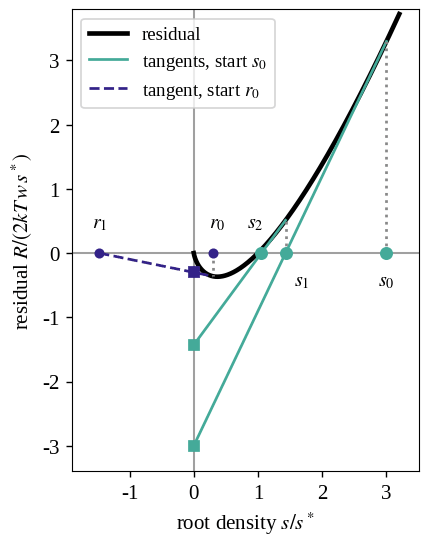

Newton's method can turn a positive density amplitude negative. To see when, compare each square on the vertical axis with the point where its tangent touches the black curve. The tangent drawn at $s_0=3$ meets the axis at $-3$; the one drawn at $r_0=0.3$ meets it at $-0.3$. The depth always equals the starting value.

The curve comes from a density-gradient model of electrons beside an oxide, with Boltzmann statistics and the gradient term neglected. Here $s=\sqrt n$ is the root of the electron density, $s^*$ its solution, $w$ the width of a grid cell and $R$ the residual to be brought to zero. With $u=s/s^*$, the plotted function is $g=u\ln u$. Its slope is $g'=1+\ln u$, so a tangent meets the vertical axis at $g-ug'=-u$.

Every tangent from a positive start therefore begins below zero at the axis, and only its slope decides where it goes. From $-3$ the first teal line climbs to about $3.3$ at $u=3$, a slope of $6.3/3=2.1$, and reaches zero at $3/2.1\approx1.4$, which is $s_1$. The dashed line sinks from $-0.30$ to about $-0.36$ over a distance of $0.3$. Its slope is $-0.2$, so its zero lies near $-1.5$, at $r_1$.

The dividing point is the minimum of the curve, $u=1/e\approx0.37$, not the solution at $u=1$. A start between the two gives a positive result, but overshoots the solution: the curve bends upward, so its tangents lie below it and cross zero at or beyond $u=1$. From there the steps only descend, as $s_0$, $s_1$, $s_2$ do.

Restoring the gradient term couples neighbouring cells, but that term is linear in $s$. A linear term passes through the origin and leaves the intercept unchanged. The slope becomes a matrix, and a start above the solution in every cell keeps all later iterates positive. When in doubt, guess too much density.